# Tunnelling capacitance and Sisyphus conductance of a dot coupled to a reservoir

**Conventions and premises.** The elementary charge is $q>0$, so an electron carries $-q$. The reservoir is at 0 V and temperature $T$, and energies are counted from its Fermi level. One nondegenerate level of the dot takes part: it is empty ($N=0$) or holds one electron ($N=1$), and every other spin, valley, orbital or charge state lies many $kT$ away. $E$ is the energy needed to bring an electron from the Fermi level into the dot. Rates and angular frequencies are in s$^{-1}$. Complex amplitudes multiply $e^{i\omega t}$, and the admittance is written $Y=G+i\omega C$, with $G$ and $C$ in parallel.

## Problem 1: What the gate does, and what it feels

The dot has capacitance $C_g$ to the gate and total capacitance $C_\Sigma$. All electrodes except the gate are at 0 V. With $\alpha=C_g/C_\Sigma$, find how $E$ depends on the gate voltage $V$, and how the gate charge depends on $N$.

### Solution

The charge on the dot is $-qN=C_\Sigma\phi-C_gV$, where $\phi$ is the dot potential. Hence
$$\phi=\alpha V-\frac{qN}{C_\Sigma}.$$

The electrostatic work of charging the dot with one electron at fixed $V$ is
$$\int_0^1(-q)\left(\alpha V-\frac{qn}{C_\Sigma}\right)dn=-q\alpha V+\frac{q^2}{2C_\Sigma}.$$

The confinement energy and the second term do not depend on $V$, so
$$\frac{dE}{dV}=-q\alpha .$$

The charge on the gate is
$$Q=C_g(V-\phi)=C_g(1-\alpha)V+\alpha qN .$$

The first term is a fixed geometric capacitance. The second is the charge that tunnelling induces on the gate. The same factor $\alpha$ governs both the shift of the level and the induced charge, so $\alpha$ will enter the admittance squared.

## Problem 2: The rate equation

The tunnel coupling and the reservoir density of states do not depend on energy. Assume $\hbar\Gamma\ll kT$ and $\hbar\omega\ll kT$, where $\Gamma$ is the golden-rule rate between the level and fully available reservoir states. The level is then treated as sharp, and the rates follow its instantaneous energy. Find the equation for the occupation probability $P$ and identify the total relaxation rate.

### Solution

An electron enters at a rate proportional to the occupation of the reservoir states at $E$, and leaves at a rate proportional to their vacancy:
$$\Gamma_{\rm in}=\Gamma f(E),\qquad \Gamma_{\rm out}=\Gamma[1-f(E)],\qquad f(E)=\frac{1}{e^{E/kT}+1}.$$

Therefore
$$\frac{dP}{dt}=\Gamma f(1-P)-\Gamma(1-f)P=\Gamma\,[f(E(t))-P].$$

The sum $\Gamma_{\rm in}+\Gamma_{\rm out}=\Gamma$ is the total relaxation rate, and it does not depend on $E$. At fixed $E$, a deviation from equilibrium decays as $e^{-\Gamma t}$. For a moving level, once the initial deviation has decayed,
$$P(t)=\Gamma\int_0^\infty e^{-\Gamma s}f(E(t-s))\,ds .$$

The occupation is thus an average of past equilibrium values with memory time $1/\Gamma$.

## Problem 3: Response to a weak probe

The gate voltage is $V_0+v\cos\omega t$ with $q\alpha v\ll kT$, and the mean level energy is $E_0$. Find the oscillating part of $P$ to first order in $v$.

### Solution

By Problem 1, $E(t)=E_0-q\alpha v\cos\omega t$. To first order,
$$f(E(t))=f(E_0)+u\cos\omega t,\qquad u=q\alpha v\left(-\frac{df}{dE}\right)_{E_0}.$$

Differentiating the Fermi function gives
$$-\frac{df}{dE}=\frac{e^{E/kT}}{kT\,(e^{E/kT}+1)^2}=\frac{1}{4kT\cosh^2(E/2kT)} .$$

Insert $\delta P=A\cos\omega t+B\sin\omega t$ into $d\delta P/dt=\Gamma(u\cos\omega t-\delta P)$. The cosine and sine terms require
$$\omega B=\Gamma(u-A),\qquad \omega A=\Gamma B .$$

The solution is
$$A=u\,\frac{\Gamma^2}{\Gamma^2+\omega^2},\qquad B=u\,\frac{\Gamma\omega}{\Gamma^2+\omega^2}.$$

The term $A$ follows the gate voltage in phase, while $B$ lags it by a quarter period.

## Problem 4: Capacitance and conductance

Find the parallel capacitance and conductance due to tunnelling. For fixed $\omega$ and $K$, find the rate $\Gamma$ that gives the largest conductance.

### Solution

The tunnelling part of the gate current is
$$I=\alpha q\frac{d\,\delta P}{dt}=\alpha q\omega\,(B\cos\omega t-A\sin\omega t).$$

A conductance and a capacitance in parallel carry $Gv\cos\omega t-\omega Cv\sin\omega t$. Comparison gives $C=\alpha qA/v$ and $G=\alpha q\omega B/v$, hence

$$\boxed{C=K\frac{\Gamma^2}{\Gamma^2+\omega^2},\qquad G=K\frac{\Gamma\omega^2}{\Gamma^2+\omega^2},\qquad K=\frac{(q\alpha)^2}{4kT\cosh^2(E_0/2kT)}}$$

In complex form,
$$Y=\frac{i\omega K\Gamma}{\Gamma+i\omega}=\left(\frac{1}{i\omega K}+\frac{1}{K\Gamma}\right)^{-1}.$$

This is a capacitor $K$ in series with a resistor $1/(K\Gamma)$. For $\omega\ll\Gamma$ the capacitance tends to $K$. For $\omega\gg\Gamma$ it tends to zero, while $G$ tends to $K\Gamma$.

The best rate for dissipation follows from
$$\frac{K\omega}{2}-G=\frac{K\omega(\Gamma-\omega)^2}{2(\Gamma^2+\omega^2)}\ge0 .$$

The maximum is $G=K\omega/2$, reached at $\Gamma=\omega$. There $C=K/2$. Since $G/(\omega C)=\omega/\Gamma$, the two components of the tunnelling admittance determine the rate as $\Gamma=\omega^2C/G$.

The conductance peaks where the two curves cross, at $\Gamma=\omega$, and falls off for slower and faster tunnelling, while the capacitance rises steadily towards $K$. The curves show $G/(\omega K)$ and $C/K$ against $\Gamma/\omega$, with $\omega$ and $K$ held fixed.

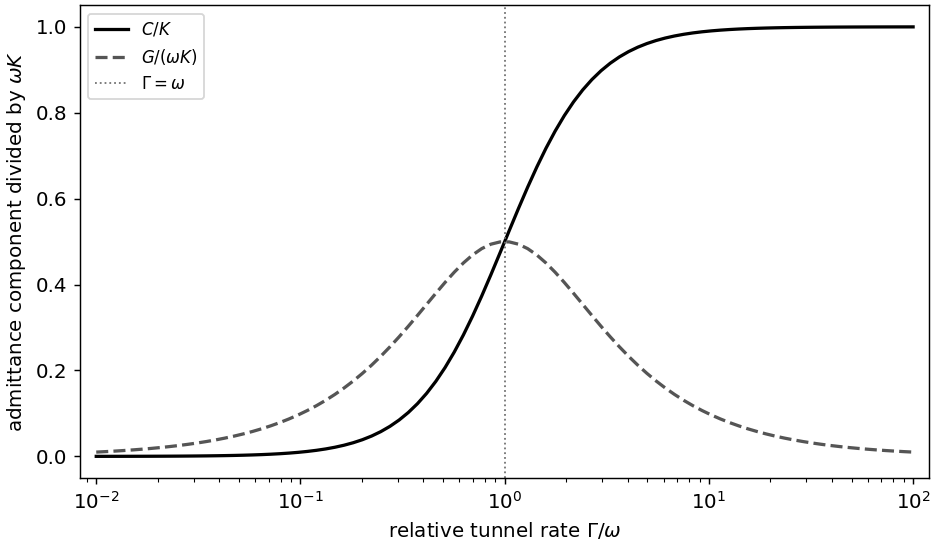

## Problem 5: The heat, and a probe of finite amplitude

(a) Show that $G$ accounts for heat delivered to the reservoir.

(b) Find what replaces $K$ when $q\alpha v$ is no longer small compared with $kT$. Evaluate the first correction at $E_0=0$.

### Solution

**(a)** An electron that leaves the dot at energy $E$ deposits the heat $E$ in the reservoir. An electron that enters the dot at this energy changes the reservoir heat by $-E$. The mean heat released per cycle is
$$W=-\oint E\,dP=\oint P\,dE,$$
where the second form follows by partial integration over a period. The constant $E_0$ drops out, so
$$W=q\alpha v\oint\cos\omega t\,\frac{d\,\delta P}{dt}\,dt=\pi q\alpha vB=\frac{\pi Gv^2}{\omega}.$$

Division by the period $2\pi/\omega$ gives the power $Gv^2/2$, which is the power supplied through the gate.

The sign has a direct meaning. The level rises while $\sin\omega t>0$, and in that half-cycle the term $B\sin\omega t$ makes the occupation larger than in the other half. On average, the gate lifts more occupation than it lowers, and tunnelling passes the difference to the reservoir as heat. This is the Sisyphus cycle.

**(b)** For any amplitude, the rate equation is linear in $P$ with the constant coefficient $\Gamma$. Its driving term $f(E_0-q\alpha v\cos\omega t)$ is periodic and even in time, with fundamental amplitude
$$a_1=\frac1\pi\int_0^{2\pi}f(E_0-q\alpha v\cos\theta)\cos\theta\,d\theta .$$

The solution at frequency $\omega$ is that of Problem 3 with $u$ replaced by $a_1$. Thus $K$ is replaced by $K_v=q\alpha a_1/v$ in both $C$ and $G$, and their ratio is unchanged.

At $E_0=0$, put $X=q\alpha v/kT$. Then
$$f=\frac12+\frac{X\cos\theta}{4}-\frac{X^3\cos^3\theta}{48}+\dots$$

The fundamental part of $\cos^3\theta$ is $\tfrac34\cos\theta$, so
$$\frac{K_v}{K}=1-\frac{X^2}{16}+O(X^4).$$

## Problem 6: A nanowire transistor dot at radio frequency

A dot in a silicon nanowire transistor is probed through its gate at 400 MHz and 0.3 K, with voltage amplitude 0.005 mV. The model uses an assumed lever arm $\alpha=$ 0.8 and an assumed total rate $\Gamma=$ 3 × 10⁹ s$^{-1}$.

(a) Check the premises.

(b) Find $C$ and $G$ at $E_0=0$, and the heat per cycle.

(c) Find the full width at half maximum of the signal in gate voltage.

(d) The gate is part of a parallel resonator tuned to the probe frequency, with an assumed total capacitance $C_t=$ 0.5 pF that includes the geometric term of Problem 1. Find the frequency shift and the added damping to first order in $C/C_t$ and $G/(\omega C_t)$. A preceding spin-to-charge conversion leaves the level either at $E_0=0$ or at an assumed $E_0=$ 0.2 meV. Find the difference in resonance frequency between the two outcomes.

### Solution

**(a)** The angular frequency is $\omega=2\pi f=$ 2.51 × 10⁹ s$^{-1}$. The ratios required by Problems 2 and 3 are

| Ratio | Value |
|---|---|
| $\hbar\Gamma/kT$ | 0.0764 |
| $\hbar\omega/kT$ | 0.0640 |
| $X=q\alpha v/kT$ | 0.155 |

The first two are below 1/10. For the third, the integral in Problem 5(b) gives a reduction of $K$ by 0.15 per cent. The small-signal formulas are used below.

**(b)** At $E_0=0$ the hyperbolic cosine equals 1, so
$$K=\frac{(q\alpha)^2}{4kT}.$$

This gives $K=$ 0.992 fF. The boxed result then yields

- $C=$ 0.583 fF;
- $G=$ 1.23 µS.

The conductance is 0.985 of the maximum $K\omega/2$ available at this frequency. The heat per cycle is $W=\pi Gv^2/\omega=$ 0.00926 $kT$, and the mean power is 1.53 × 10⁻¹⁷ W.

**(c)** Both components vary with the mean gate voltage as $\cosh^{-2}(E_0/2kT)$, because $\Gamma$ does not depend on $E_0$. Half the maximum is reached where $\cosh(E_0/2kT)=\sqrt2$. With $|\Delta E_0|=q\alpha|\Delta V_0|$, the full width is
$$\Delta V_{\rm FWHM}=\frac{4kT}{q\alpha}\,\mathrm{arcosh}\sqrt2 ,$$
which is 0.114 mV.

**(d)** Without tunnelling, the resonator has $Y_0(\omega)=i\omega C_t+1/(i\omega L)$, which vanishes at $\omega=1/\sqrt{LC_t}$. Near this zero, $Y_0\approx2iC_t\,\delta\omega$. With tunnelling, the free oscillation obeys
$$2iC_t\,\delta\omega+i\omega C+G=0,\qquad \delta\omega=-\frac{\omega C}{2C_t}+\frac{iG}{2C_t}.$$

The real part lowers the resonance frequency by
$$|\delta f|=\frac{fC}{2C_t},$$
which is 233 kHz. The imaginary part makes the amplitude decay as $e^{-Gt/2C_t}$. The energy damping rate therefore grows by $G/C_t=$ 2.45 × 10⁶ s$^{-1}$.

For the displaced level, the shift is multiplied by $\cosh^{-2}(E_0/2kT)=$ 0.00175. The two outcomes differ in resonance frequency by
$$\frac{fC}{2C_t}\left[1-\cosh^{-2}\!\left(\frac{E_0}{2kT}\right)\right],$$
with $C$ taken at zero level energy. This is 233 kHz for the model dot.